## Stability of a strained film with a wetting potential

### Problem

A model semiconductor film of mean thickness $h_0$ lies coherently on a very thick substrate. Both are isotropic and linearly elastic, with the same Young's modulus $E$ and Poisson ratio $\nu$. The flat film is under equal-biaxial compression, and the substrate beneath it is free of stress. The surface energy per unit area of actual surface depends on the local thickness $h$:

$$
\gamma(h)=\gamma_f+\Delta\,e^{-h/\delta},\qquad \Delta>0 .
$$

The decay length $\delta$ equals the thickness of one monolayer. Atoms move by surface diffusion, with no deposition or evaporation. The surface is free of traction, and surface stress is set to zero.

The data are:

- magnitude of the compressive film strain: $\varepsilon_m$ = 3 %
- assumed Young's modulus: $E$ = 120 GPa
- assumed Poisson ratio: $\nu$ = 0.25
- assumed surface energy of a thick film: $\gamma_f$ = 1.0 J/m²
- assumed wetting amplitude: $\Delta$ = 0.2 J/m²
- assumed monolayer thickness: $\delta$ = 0.3 nm

(a) Derive the condition on $\gamma''(h_0)$ under which the flat film is linearly stable to ripples of every wavelength.

(b) Find the critical thickness $h_c$.

(c) Decide whether films of 4 and 5 monolayers are stable. For an unstable film, find the range of growing wavelengths.

### Solution

**Stress at a rippled surface.** Let $z$ point out of the solid, with $z=0$ at the mean surface, and let the surface be at $z=\eta(x)=a\cos kx$, with $k>0$ and $ka\ll1$. The thickness is $h=h_0+\eta$. Tensile stress is positive, and the flat film carries $\sigma_{xx}=\sigma_{yy}=\sigma$.

To first order in $a$, zero traction on the tilted surface requires the additional stresses $s_{ij}$ to satisfy, at $z=0$,

$$
s_{zz}=0,\qquad s_{xz}=\sigma\,\eta'(x)=-\sigma ak\sin kx .
$$

Since film and substrate have equal elastic constants and a coherent interface, the additional field is that of one homogeneous half-space in plane strain. It follows from the Airy function

$$
\phi=-\sigma a\,z\,e^{kz}\cos kx,
$$

with $s_{xx}=\partial_z^2\phi$, $s_{zz}=\partial_x^2\phi$ and $s_{xz}=-\partial_x\partial_z\phi$. This function is biharmonic, decays into the solid and meets both surface conditions. At the surface it gives

$$
s_{xx}=-2\sigma k\,\eta .
$$

**Elastic driving force.** Adding a thin layer of material at the surface changes the elastic energy by the local energy density $w$ times the added volume. The accompanying relaxation contributes nothing at first order, because the body is in equilibrium, its surface is free of traction and its remote boundary does no work.

Plane strain means that the additional strain along $y$ is zero, so $s_{yy}=\nu s_{xx}$ at the surface. The additional strain along $x$ is then $(1-\nu^2)s_{xx}/E$, and

$$
\delta w=\sigma\,\frac{1-\nu^2}{E}\,s_{xx}=-2\Lambda k\,\eta,\qquad
\Lambda\equiv\frac{(1-\nu^2)\sigma^2}{E}.
$$

**Surface driving force.** Per unit length along $y$, the surface energy is

$$
F_s=\int\gamma(h)\sqrt{1+h_x^2}\;dx .
$$

Its functional derivative, to first order in $\eta$, is

$$
\frac{\delta F_s}{\delta h}=\gamma'(h_0)+\gamma''(h_0)\,\eta-\gamma(h_0)\,\eta_{xx}.
$$

For the cosine ripple, $-\eta_{xx}=k^2\eta$. The varying part of the total chemical potential per unit volume is therefore $D(k)\,\eta$, where

$$
D(k)=\gamma''(h_0)+\gamma(h_0)k^2-2\Lambda k .
$$

**Stability bound.** Surface diffusion with constant mobility $M>0$ obeys $\partial_t h=M\,\partial_x^2(\delta F/\delta h)$, where $F$ is the total energy. Hence

$$
\frac{\partial\eta}{\partial t}=-Mk^2D(k)\,\eta .
$$

A ripple decays when $D(k)>0$ and grows when $D(k)<0$. Completing the square, with $\gamma$ and $\gamma''$ taken at $h_0$, gives

$$
D(k)=\gamma\left(k-\frac{\Lambda}{\gamma}\right)^2+\gamma''-\frac{\Lambda^2}{\gamma}.
$$

The minimum lies at $k_0=\Lambda/\gamma$, which is a positive wavenumber. All ripples decay if and only if

$$
\boxed{\;\gamma''(h_0)>\frac{(1-\nu^2)^2\sigma^4}{E^2\,\gamma(h_0)}\;}
$$

In-plane isotropy allows the $x$ axis to be laid along any wave vector, and linearity allows ripples to be superposed. The bound therefore covers every small surface profile that conserves the film's volume. Both sides have the unit J/m⁴.

**Critical thickness.** For the exponential wetting energy,

$$
\gamma''(h)=\frac{\Delta}{\delta^2}e^{-h/\delta}.
$$

With $u=e^{-h_0/\delta}$, the stability condition becomes

$$
\Delta u\,(\gamma_f+\Delta u)>\Lambda^2\delta^2 .
$$

The left side increases with $u$ and so decreases with thickness. Equality is a quadratic equation for $u$, whose positive root is

$$
u_c=\frac{\sqrt{\gamma_f^2+4\Lambda^2\delta^2}-\gamma_f}{2\Delta},\qquad
h_c=\delta\ln\frac{1}{u_c}.
$$

If $u_c<1$, then $h_c$ is positive, and the film is stable for $h_0<h_c$ and unstable for $h_0>h_c$.

**Numbers for the film.** The equal-biaxial stress is

$\sigma=-E\varepsilon_m/(1-\nu)$ = −4.80 GPa.

The elastic parameter is

$\Lambda=(1-\nu^2)\sigma^2/E$ = 1.80 × 10⁸ J/m³,

so that $\Lambda\delta$ = 0.0540 J/m². Inserting this with $\gamma_f$ and $\Delta$ in J/m² gives the pure number $u_c$ = 0.0145, which is less than 1. The critical thickness is

$h_c$ = 1.27 nm, or 4.23 monolayers.

**Films of 4 and 5 monolayers.** The two sides of the bound are as follows.

| Quantity | 4 monolayers | 5 monolayers |
|---|---:|---:|
| $h_0$ (nm) | 1.20 | 1.50 |
| $\gamma(h_0)$ (J/m²) | 1.004 | 1.001 |
| $\gamma''(h_0)$ (J/m⁴) | 4.07 × 10¹⁶ | 1.50 × 10¹⁶ |
| $\Lambda^2/\gamma(h_0)$ (J/m⁴) | 3.23 × 10¹⁶ | 3.24 × 10¹⁶ |

At 4 monolayers $\gamma''$ exceeds the bound, so the flat film is stable. At 5 monolayers it falls below the bound, so the flat film is unstable.

The growing ripples at 5 monolayers lie between the two roots of $D(k)=0$:

$$
k_\pm=\frac{\Lambda}{\gamma}\pm\sqrt{\left(\frac{\Lambda}{\gamma}\right)^2-\frac{\gamma''}{\gamma}} .
$$

These are $k_-$ = 0.0480 nm⁻¹ and $k_+$ = 0.312 nm⁻¹. With $\lambda=2\pi/k$, the growing wavelengths run from 20.2 nm to 131 nm. Shorter and longer ripples decay because for them the sum $\gamma''+\gamma k^2$ exceeds the elastic term $2\Lambda k$.

The curve for 5 monolayers lies below zero between $k_-$ and $k_+$, the band of growing ripples. Plotted is $D(k)$ for three film thicknesses, with the compressive strain held at 3 % and the assumed material data unchanged. At $h_0=h_c$ the curve just touches zero, and at 4 monolayers it stays positive throughout.

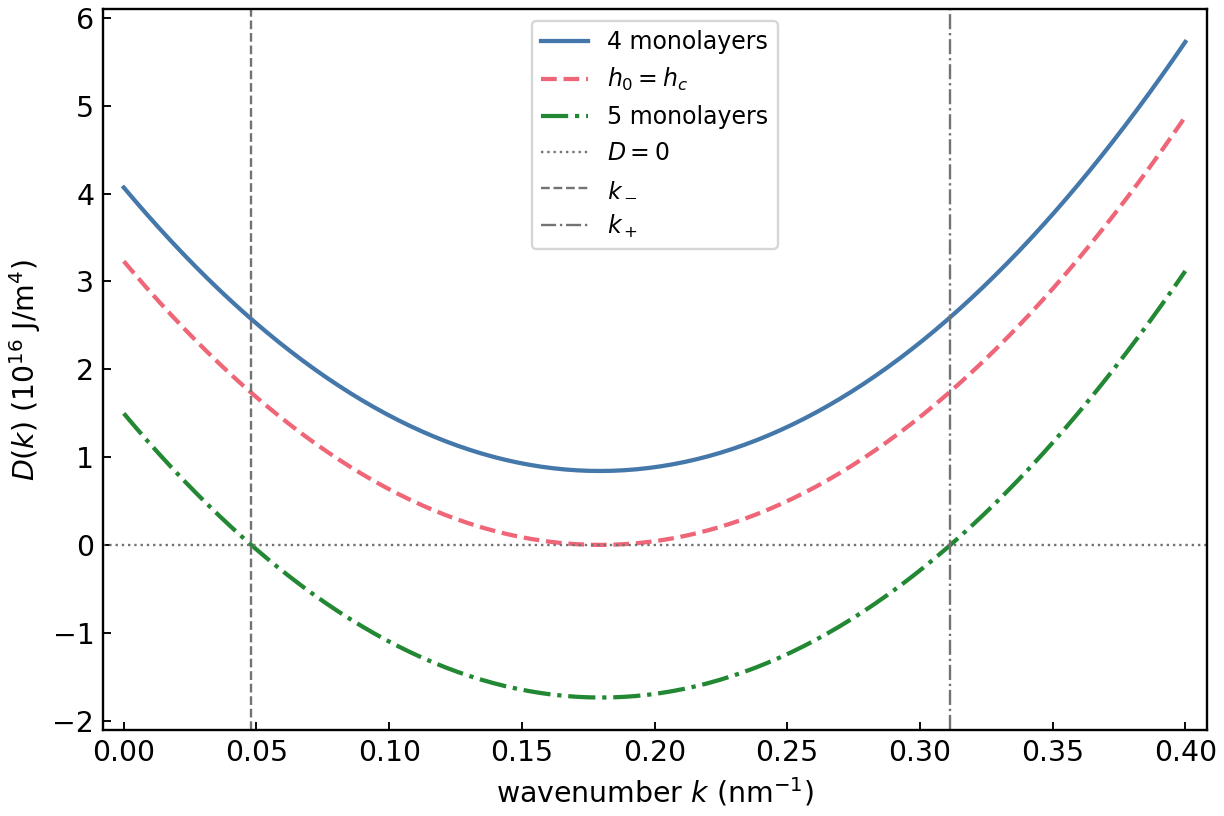

**Answer.** The model film is stable up to $h_c$ = 1.27 nm. A flat film of 4 monolayers is stable, while one of 5 monolayers is unstable to ripples in the wavelength range found above.